\section*{Apparent isotope-exchange cross section in the hot-atom model}

\subsection*{Statement}

Hydrogen atoms strike a surface with $N$ adsorption sites per unit area, and some of these sites hold deuterium. An incident atom enters a mobile hot state with probability $s$. The hot atom ends its motion by sticking, with weight $a(1-q)$, or by abstraction of an adsorbed atom, with weight $bq$. Here $q$ is the total coverage, the fraction of sites occupied by either isotope. The steady total coverage is
\begin{equation}
q_*=\frac{a}{a+b}. \label{eq:qstar}
\end{equation}
At this total coverage the deuterium coverage $q_{\mathrm D}$ falls exponentially with the incident hydrogen fluence $\Phi$:
\begin{equation}
q_{\mathrm D}(\Phi)=q_{\mathrm D}(0)\,e^{-\sigma\Phi},\qquad
\sigma=\frac{s\,(a+b)}{2aN}=\frac{s}{2Nq_*}. \label{eq:main}
\end{equation}
If every incident atom becomes hot, then $s=1$ and $\sigma=(a+b)/(2aN)$. When abstraction does not distinguish the isotopes, \eqref{eq:main} holds for any initial deuterium share of the adlayer. When it does distinguish them, a minority label still decays exponentially to first order, with the modified cross section derived in Step 6.

\subsection*{Premises and conventions}

\begin{enumerate}
\item All sites are equivalent, and each is empty or holds one atom. Both coverages $q$ and $q_{\mathrm D}$ are fractions of the $N$ sites per unit area, so $0\le q_{\mathrm D}\le q\le 1$.
\item The fluence $\Phi$ is the number of incident hydrogen atoms per unit area. For a flux $F$ it obeys $d\Phi=F\,dt$. The beam carries no deuterium.
\item An incident atom becomes hot with a probability $s$ that does not depend on coverage, $0<s\le 1$. Otherwise it leaves without changing the adlayer.
\item A hot atom visits sites one after another. Each visit is an independent random draw from all sites. At an empty site the atom sticks with probability $a$. At an occupied site it abstracts the adsorbed atom with probability $b$, and the two leave as a molecule. If neither happens, it moves on to another visit. Both probabilities satisfy $0<a\le1$ and $0<b\le1$.
\item The coverage is constant during the motion of one hot atom, and hot atoms do not meet each other. Adsorbed atoms change in number through sticking and abstraction alone.
\item The surface is large enough for the coverages to follow their mean rates of change.
\item In Steps 1 to 5 the probability $b$ is the same for adsorbed hydrogen and adsorbed deuterium.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: the fate of one hot atom.}
A visit meets an empty site with probability $1-q$ and an occupied site with probability $q$. The probability that the visit ends the motion is therefore
\begin{equation}
p(q)=a(1-q)+bq. \label{eq:p}
\end{equation}
This is a weighted mean of $a$ and $b$, so it lies between them and satisfies $0<p\le1$. Abstraction at visit number $n+1$ requires $n$ earlier visits without an ending. Summing over $n$ gives the abstraction probability
\begin{equation}
P_{\mathrm{ab}}=\sum_{n=0}^{\infty}(1-p)^n\,bq=\frac{bq}{a(1-q)+bq}. \label{eq:pab}
\end{equation}
The geometric series converges because $0\le 1-p<1$. The same sum with $a(1-q)$ in place of $bq$ gives the sticking probability
\begin{equation}
P_{\mathrm{st}}=\frac{a(1-q)}{a(1-q)+bq}. \label{eq:pst}
\end{equation}
The two probabilities add to 1, so every hot atom ends in one of the two ways. A common factor in $a$ and $b$ cancels from both expressions, which is why $a(1-q)$ and $bq$ act as relative weights. The mean number of visits, including the last, is
\begin{equation}
m=\sum_{n=0}^{\infty}(n+1)\,p\,(1-p)^n=\frac1p. \label{eq:visits}
\end{equation}

\paragraph{Step 2: the steady total coverage.}
A fluence increment $d\Phi$ creates $s\,d\Phi$ hot atoms per unit area. Sticking adds one adsorbed atom and abstraction removes one. The balance $N\,dq=(P_{\mathrm{st}}-P_{\mathrm{ab}})\,s\,d\Phi$ becomes
\begin{equation}
\frac{dq}{d\Phi}=\frac{s}{N}\,\frac{a(1-q)-bq}{p(q)}
=-\frac{s}{N}\,\frac{(a+b)(q-q_*)}{p(q)}, \label{eq:dq}
\end{equation}
where the second form follows from $a=(a+b)q_*$. Since $a+b>0$ and $p>0$, the right-hand side vanishes at $q=q_*$ and at no other coverage. This proves \eqref{eq:qstar}.

The steady coverage is also approached from every starting value. For $q\ne q_*$, dividing \eqref{eq:dq} by $q-q_*$ gives
\begin{equation}
\frac{d}{d\Phi}\ln|q-q_*|=-\frac{s}{N}\,\frac{a+b}{p(q)}. \label{eq:relax}
\end{equation}
Because $p$ does not exceed the larger of $a$ and $b$, it is smaller than $a+b$. The deviation therefore shrinks at least as fast as
\begin{equation}
|q(\Phi)-q_*|\le |q(0)-q_*|\,e^{-s\Phi/N}. \label{eq:bound}
\end{equation}

\paragraph{Step 3: the balance of the label.}
A visit meets a deuterium atom with probability $q_{\mathrm D}$ and then abstracts it with probability $b$. Repeating the sum of Step 1 for this event gives the probability that a hot atom removes deuterium:
\begin{equation}
P_{\mathrm D}=\sum_{n=0}^{\infty}(1-p)^n\,bq_{\mathrm D}=\frac{b\,q_{\mathrm D}}{p(q)}. \label{eq:pd}
\end{equation}
For $q>0$ this equals $P_{\mathrm{ab}}\,q_{\mathrm D}/q$, the abstraction probability times the deuterium share of the adlayer. Sticking adds hydrogen and leaves the amount of deuterium unchanged. The label therefore has a loss term and no source:
\begin{equation}
\frac{dq_{\mathrm D}}{d\Phi}=-\frac{s}{N}\,\frac{b}{p(q)}\,q_{\mathrm D}. \label{eq:dqd}
\end{equation}
The coefficient contains the total coverage $q$ but not $q_{\mathrm D}$. Hence \eqref{eq:dqd} is linear in the label, however large its share is.

\paragraph{Step 4: the cross section.}
At $q=q_*$ the empty fraction is $1-q_*=b/(a+b)$. The two terms of \eqref{eq:p} are then equal, and their sum is
\begin{equation}
p_*=\frac{ab}{a+b}+\frac{ab}{a+b}=\frac{2ab}{a+b}. \label{eq:pstar}
\end{equation}
It follows that $P_{\mathrm{ab}}=P_{\mathrm{st}}=1/2$. By \eqref{eq:dq} the total coverage stays at $q_*$, so the coefficient in \eqref{eq:dqd} is constant:
\begin{equation}
\sigma=\frac{s\,b}{N\,p_*}=\frac{s\,b}{N}\,\frac{a+b}{2ab}=\frac{s\,(a+b)}{2aN}. \label{eq:sigma}
\end{equation}
Integrating $dq_{\mathrm D}/d\Phi=-\sigma q_{\mathrm D}$ yields \eqref{eq:main}, which completes the proof of the statement at the steady total coverage.

The factor 2 is the outcome of the balance between sticking and abstraction. Half of the hot atoms abstract, and each abstraction removes a label with probability $q_{\mathrm D}/q_*$. The label loss per incident atom is thus $(s/2)(q_{\mathrm D}/q_*)$. Division by $N$ gives the loss of coverage per unit fluence, $\sigma q_{\mathrm D}$.

\paragraph{Step 5: a start away from the steady coverage.}
Suppose the exposure begins at $q(0)\ne q_*$. Since $p$ is linear in $q$ with slope $b-a$,
\begin{equation}
p(q)=p_*+(b-a)(q-q_*). \label{eq:plin}
\end{equation}
Dividing this by $p(q)\,p_*$ and rearranging gives
\begin{equation}
\frac{1}{p(q)}=\frac{1}{p_*}-\frac{b-a}{p_*}\,\frac{q-q_*}{p(q)}. \label{eq:inv}
\end{equation}
Equation \eqref{eq:dq} replaces the last fraction by a derivative of the total coverage:
\begin{equation}
\frac{q-q_*}{p(q)}=-\frac{N}{s\,(a+b)}\,\frac{dq}{d\Phi}. \label{eq:replace}
\end{equation}
Insert \eqref{eq:inv} and \eqref{eq:replace} into \eqref{eq:dqd}, and use $b/[p_*(a+b)]=1/(2a)$. For $q_{\mathrm D}>0$ the result is
\begin{equation}
\frac{d}{d\Phi}\ln q_{\mathrm D}=-\sigma-\frac{b-a}{2a}\,\frac{dq}{d\Phi}. \label{eq:log}
\end{equation}
Both terms can be integrated directly:
\begin{equation}
q_{\mathrm D}(\Phi)=q_{\mathrm D}(0)\exp\!\left[-\sigma\Phi+\frac{b-a}{2a}\bigl(q(0)-q(\Phi)\bigr)\right]. \label{eq:offsteady}
\end{equation}
By \eqref{eq:bound}, $q(\Phi)$ tends to $q_*$. A plot of $\ln q_{\mathrm D}$ against $\Phi$ therefore approaches a straight line of slope $-\sigma$. Extrapolated to zero fluence, this line meets the value $\ln q_{\mathrm D}(0)+(b-a)[q(0)-q_*]/(2a)$. The initial total coverage changes the intercept and leaves the final slope unchanged.

For $a>b$ and $q(0)<q_*$ the shift of the intercept is positive. The extra empty sites capture hot atoms that would otherwise have abstracted, and this delays the removal of deuterium.

\paragraph{Step 6: abstraction that distinguishes the isotopes.}
Now let adsorbed deuterium be abstracted with probability $b_{\mathrm D}$ per visit, $0<b_{\mathrm D}\le1$, while adsorbed hydrogen keeps the probability $b$. The ending probability per visit becomes
\begin{equation}
\tilde p=a(1-q)+b(q-q_{\mathrm D})+b_{\mathrm D}q_{\mathrm D}
=p(q)+(b_{\mathrm D}-b)\,q_{\mathrm D}. \label{eq:ptilde}
\end{equation}
The argument of Step 3 gives $dq_{\mathrm D}/d\Phi=-s\,b_{\mathrm D}q_{\mathrm D}/(N\tilde p)$. The denominator now depends on the label, so the decay is no longer exponential for an arbitrary deuterium share when $b_{\mathrm D}\ne b$.

For a minority label, expand about the steady state $q=q_*$, $q_{\mathrm D}=0$. The loss rate already contains one factor $q_{\mathrm D}$, so to first order $\tilde p$ is replaced by $p_*$. The decay is then exponential with
\begin{equation}
\sigma_{\mathrm D}=\frac{s\,b_{\mathrm D}}{N\,p_*}=\frac{b_{\mathrm D}}{b}\,\frac{s\,(a+b)}{2aN}. \label{eq:isotope}
\end{equation}
Setting $b_{\mathrm D}=b$ recovers \eqref{eq:sigma}.

\subsection*{Consequences}

The following relations use equal abstraction probabilities for both isotopes.

\paragraph{What the decay determines.}
If $N$ and $q_*$ are known, the slope of the decay gives the trapping probability, and the steady coverage gives the ratio of the weights:
\begin{equation}
s=2Nq_*\sigma,\qquad \frac{b}{a}=\frac{1-q_*}{q_*}. \label{eq:invert}
\end{equation}
The separate magnitudes of $a$ and $b$ cannot be obtained from $\sigma$ and $q_*$, because a common factor leaves both quantities unchanged.

\paragraph{Why the cross section is apparent.}
Combining \eqref{eq:visits} with \eqref{eq:sigma} gives
\begin{equation}
\sigma=\frac{s\,b\,m_*}{N},\qquad m_*=\frac1{p_*}=\frac{a+b}{2ab}. \label{eq:apparent}
\end{equation}
The quantity $\sigma$ thus combines the trapping probability, the reaction probability per visit and the number of visits. It is not the target area of one adsorbed atom for a single collision. As $b$ tends to zero at fixed $a$, the number of visits $m_*$ grows without bound, while $\sigma$ tends to the nonzero value $s/(2N)$.

\paragraph{Desorbing molecules.}
At the steady total coverage, each deuterium atom removed leaves as HD. The number of HD molecules released per unit area up to fluence $\Phi$ is
\begin{equation}
n_{\mathrm{HD}}=Nq_{\mathrm D}(0)\left(1-e^{-\sigma\Phi}\right). \label{eq:hd}
\end{equation}
The total number of abstractions per unit area is $s\Phi/2$. The remainder releases hydrogen adsorbed earlier:
\begin{equation}
n_{\mathrm{H_2}}=\frac{s\Phi}{2}-n_{\mathrm{HD}}. \label{eq:h2}
\end{equation}

\subsection*{Illustration: H atoms removing D from Si(100)}

Take a model Si(100) surface that obeys the premises, with an assumed site density $N$ of 7 × 10¹⁴ cm$^{-2}$. The assumed trapping probability $s$ is 0.9. The assumed probabilities per visit are 0.8 for sticking, $a$, and 0.04 for abstraction, $b$. The results below belong to this model.

The surface is first exposed to deuterium atoms until the total coverage is steady. With the same $a$ and $b$ for both isotopes as hot atoms and as adsorbed atoms, this preparation gives $q_{\mathrm D}(0)=q_*$. By \eqref{eq:qstar} the coverage is 0.952. The beam is then changed to hydrogen, and the total coverage remains at this value while the isotopes exchange.

Equation \eqref{eq:sigma} gives a cross section of 6.75 × 10⁻¹⁶ cm$^2$. The fluence that reduces the deuterium coverage by a factor $e$ is its reciprocal, 1.48 × 10¹⁵ cm$^{-2}$. The hot atom makes on average 13.1 visits before it sticks or abstracts.

Let the hydrogen flux be 10¹³ cm$^{-2}$\,s$^{-1}$ and the exposure last 200 s. The fluence is 2.00 × 10¹⁵ cm$^{-2}$. The fraction of the initial deuterium that remains is
\begin{equation}
\frac{q_{\mathrm D}(\Phi)}{q_{\mathrm D}(0)}=e^{-\sigma\Phi}, \label{eq:fraction}
\end{equation}
which equals 0.259. The deuterium coverage has fallen to 0.247, and hydrogen occupies a fraction 0.705 of the sites.

During this exposure 4.94 × 10¹⁴ cm$^{-2}$ HD molecules and 4.06 × 10¹⁴ cm$^{-2}$ H$_2$ molecules leave the surface, according to \eqref{eq:hd} and \eqref{eq:h2}. To reduce the deuterium to a fraction 0.1 of its initial amount at the same flux, the exposure must last
\begin{equation}
t=\frac{1}{\sigma F}\,\ln\frac{q_{\mathrm D}(0)}{q_{\mathrm D}(t)}, \label{eq:time}
\end{equation}
which is 341 s for this model surface.

The deuterium coverage decays exponentially while the hydrogen coverage rises by the same amount, and the two are equal after 103 s. Both are plotted against exposure time at the steady total coverage, with the flux held at 10¹³ cm$^{-2}$\,s$^{-1}$ and with $N$, $s$, $a$ and $b$ as assumed above. The vertical line marks the time at which a fraction 0.1 of the initial deuterium remains.

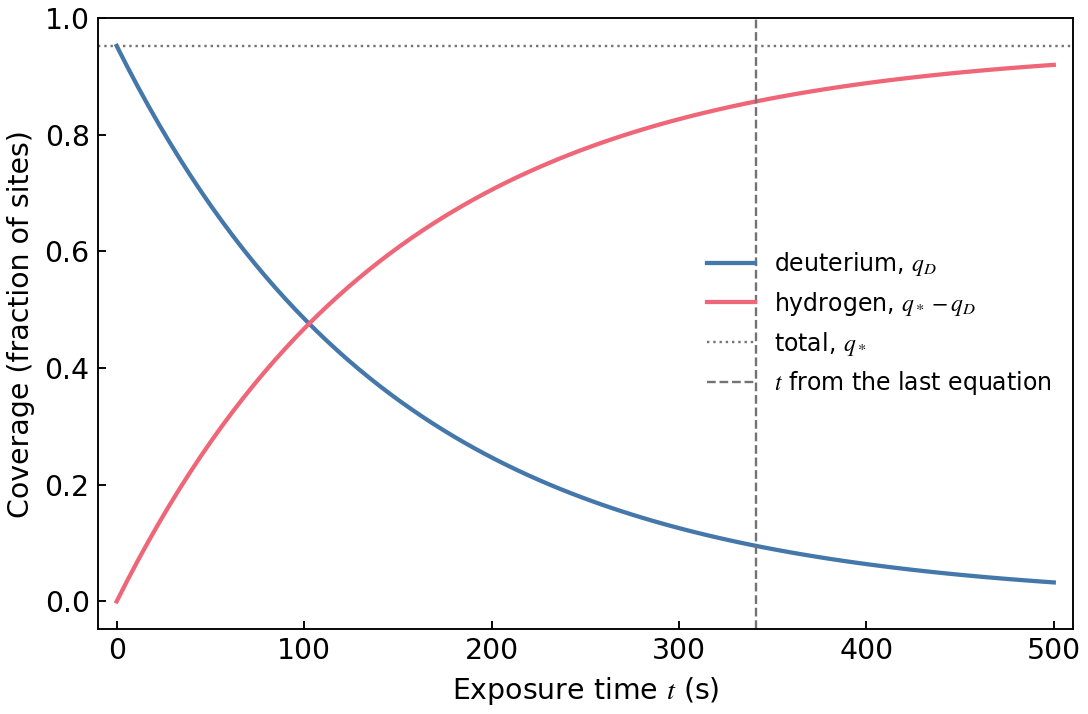

